Surface concentration under a mask beside a constant-concentration source

**Set-up**

Gallium enters silicon from a vapour through an open half-plane of the surface, and a nitride mask covers the other half. Let x run along the surface, with x < 0 open and x > 0 masked, and let y run into the silicon. The model takes a constant diffusivity D, silicon that fills y > 0 without bound, and a mask that neither passes nor takes up gallium. The concentration C(x, y, t) then obeys

∂C/∂t = D(∂²C/∂x² + ∂²C/∂y²), with C = 0 at t = 0,
C = Cs on y = 0, x < 0,
∂C/∂y = 0 on y = 0, x > 0.

The result to be derived is the concentration on the masked surface at distance r > 0 from the edge:

C/Cs = (1/π) ∫₀^∞ erfc[r(1+v)/(2√(Dt))] / [(1+v)√v] dv.

**Route A: transforms in time and along the surface**

Take the Laplace transform c̄ = ∫₀^∞ C e^(−st) dt with s > 0, and put u = s c̄/Cs and q = √(s/D). Then

∂²u/∂x² + ∂²u/∂y² = q²u,

with u = 1 on the open surface and ∂u/∂y = 0 under the mask.

Next transform in x with the kernel e^(−px). On y = 0 the open side contributes ∫₋∞^0 e^(−px) dx = −1/p for Re p < 0. The masked side contributes the unknown U₊(p) = ∫₀^∞ u(x, 0) e^(−px) dx. Assume that u decays under the mask fast enough for U₊ to converge when Re p > −q. Both parts then exist in the strip −q < Re p < 0.

*Pause and predict: how does the transformed u depend on y?*

It obeys d²û/dy² = (q² − p²)û, so the solution that decays into the silicon is proportional to exp[−y√(q² − p²)]. The inward gradient −∂u/∂y is zero under the mask, so its transform J₋(p) comes from x < 0 alone and is analytic for Re p < 0:

J₋ = √(q² − p²) (U₊ − 1/p).

This is one equation with two unknowns. Analyticity supplies the missing information. Write √(q² − p²) = √(q+p) √(q−p), divide by √(q−p), and separate the pole at p = 0:

J₋/√(q−p) + √q/p = √(q+p) U₊ − [√(q+p) − √q]/p.

The left side is analytic for Re p < 0 and the right side for Re p > −q. They agree in the strip, so together they define one function analytic in the whole plane.

*Pause and predict: which function is it?*

Require u to be continuous at the edge and the gradient to be integrable there. Then U₊ falls as 1/p and J₋ tends to zero for large |p| in their half-planes, so both sides tend to zero. By Liouville's theorem the common function is zero, and

U₊ = [1 − √(q/(q+p))]/p.

Since u = 1 at the edge, the transform of −du/dx on the mask is 1 − pU₊ = √(q/(q+p)). This is the transform of √(q/(πx)) e^(−qx). Integrating from r to infinity gives

u(r, 0) = ∫ᵣ^∞ √(q/(πx)) e^(−qx) dx = erfc(√(qr)).

To return to time, use

erfc(√z) = (1/π) ∫₀^∞ e^(−z(1+v)) / [(1+v)√v] dv.

To prove it, differentiate the right side: −(e^(−z)/π) ∫₀^∞ e^(−zv) v^(−1/2) dv = −e^(−z)/√(πz). This is also the derivative of erfc(√z), and both sides vanish as z → ∞.

With z = r√(s/D),

c̄/Cs = (1/π) ∫₀^∞ (1/s) exp[−r(1+v)√(s/D)] / [(1+v)√v] dv.

*Pause and predict: what does each exponential become in time?*

The function (1/s)e^(−a√s) is the transform of erfc[a/(2√t)] for a > 0. Put a = r(1+v)/√D. The integrand is positive, so the order of the integrals may be exchanged, and the stated result follows.

**Route B: the lateral gradient, directly in time**

This route uses no transform. It builds a solution from its lateral gradient and then checks every condition.

Define g = −(1/Cs) ∂C/∂x. Because Cs does not vary along the open surface, g must vanish there. Under the mask ∂g/∂y must vanish. Use polar coordinates about the edge, with θ = 0 on the mask and θ = π on the open surface.

*Pause and predict: which simple angular factor meets both conditions?*

The factor cos(θ/2) has zero slope at θ = 0 and vanishes at θ = π. Try

g = cos(θ/2) w(ρ, t)/√ρ.

In the polar diffusion equation the terms in w/ρ² and in (∂w/∂ρ)/ρ cancel, leaving

∂w/∂t = D ∂²w/∂ρ².

The two-dimensional problem has become a one-dimensional one. There is no imposed length, so let C depend on position and time through ρ/√(Dt) and θ alone. Then g has the scale 1/√(Dt), and w must have the scale (Dt)^(−1/4). A superposition of Gaussians centred at ρ = −ξ with weight ξ^(−1/2) has this scale:

w = K ∫₀^∞ ξ^(−1/2) exp[−(ρ+ξ)²/(4Dt)] / √(πDt) dξ.

Every Gaussian solves the one-dimensional equation, and w → 0 as t → 0 for ρ > 0. Now recover the concentration:

C(x, y, t) = Cs ∫ₓ^∞ g(x′, y, t) dx′.

On the mask ρ = x′, so

C(r)/Cs = K ∫ᵣ^∞ dx ∫₀^∞ dξ (xξ)^(−1/2) exp[−(x+ξ)²/(4Dt)] / √(πDt).

*Pause and predict: which substitution separates the two integrals?*

Put ξ = xv. Then (xξ)^(−1/2) dξ = v^(−1/2) dv, and the x integral is

∫ᵣ^∞ exp[−x²(1+v)²/(4Dt)] / √(πDt) dx = erfc[r(1+v)/(2√(Dt))]/(1+v).

Hence

C(r)/Cs = K ∫₀^∞ erfc[r(1+v)/(2√(Dt))] / [(1+v)√v] dv.

At r = 0 the integral is ∫₀^∞ dv/[(1+v)√v] = π. The edge value Cs therefore requires K = 1/π at every t > 0, which gives the stated result.

It remains to check the full solution:

- Diffusion equation: g obeys it, and g and its x-derivative vanish as x → ∞. Integration over x′ therefore preserves it for y > 0.
- Mask: ∂g/∂y = 0 there, so ∂C/∂y = 0.
- Open surface: g = 0 there, and the edge singularity ρ^(−1/2) is integrable. C therefore keeps its edge value Cs for all x < 0.
- Initial state: (ρ+ξ)² ≥ ρ² + ξ² gives w(ρ, t) ≤ w(0, t) exp[−ρ²/(4Dt)]. At fixed y > 0 this drives C to zero as t → 0.
- Boundedness: w/√ρ decreases with ρ, and ρ ≥ |x|. Hence 0 ≤ C ≤ 2Cs ∫₀^∞ w(x, t)/√x dx = 2Cs.

By the maximum principle for bounded solutions, the solution with these data is unique. The constructed C is that solution.

**What each route assumes**

Both routes use constant D, zero initial gallium, constant Cs, a straight mask edge, an impermeable mask of unlimited width and silicon of unlimited depth.

Route A also assumes that the time transform exists, that u decays under the mask as stated, that u is continuous at the edge and that the gradient there is integrable. These conditions fix the analytic function to zero.

Route B uses the angular factor and the scaling as trial choices, which the final checks justify. Its added premise is that C is bounded, so that the uniqueness theorem applies.

**Put the result to work**

Let η = r/(2√(Dt)) and v = m². The profile becomes

S(η) = C/Cs = (2/π) ∫₀^∞ erfc[η(1+m²)]/(1+m²) dm.

Consider a model predeposition lasting 3600 s, with assumed values D = 10⁻¹³ cm²/s and Cs = 10¹⁹ cm⁻³. The diffusion length 2√(Dt) is 379 nm. The masked surface then has these concentrations:

r = 50 nm: C/Cs = 0.542
r = 100 nm: C/Cs = 0.375
r = 200 nm: C/Cs = 0.185

Let the silicon contain a uniform donor concentration of 10¹⁶ cm⁻³, and define the junction as the place where the gallium concentration equals it.

*Pause and predict: does the junction reach farther under the mask, or downward below a fully open surface?*

Below a fully open surface, C/Cs = erfc[y/(2√(Dt))]. For v > 0, erfc[η(1+v)] < erfc(η), and the weight 1/[π(1+v)√v] integrates to 1. Therefore S(η) < erfc(η) for η > 0, and the lateral reach is the shorter one. In this model the junction lies 743 nm under the mask and 883 nm below a fully open surface, a ratio of 0.842.

The inequality S(η) < erfc(η) is plotted here as two profiles of C/Cs, one against the distance r under the mask and one against the depth y below a fully open surface, both for a diffusion length 2√(Dt) of 379 nm. The curves start together at the surface value Cs, and the one under the mask then stays below the other. It therefore meets the donor level, at C/Cs = 0.00100, at the shorter distance.

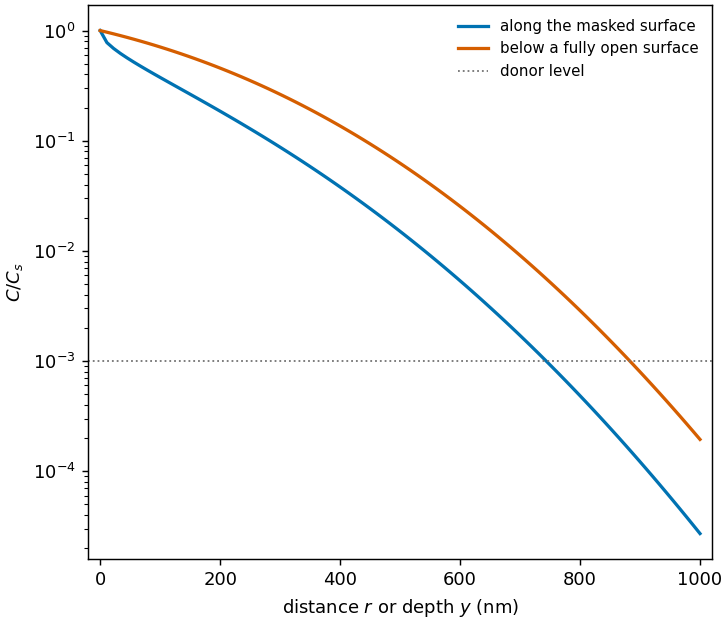

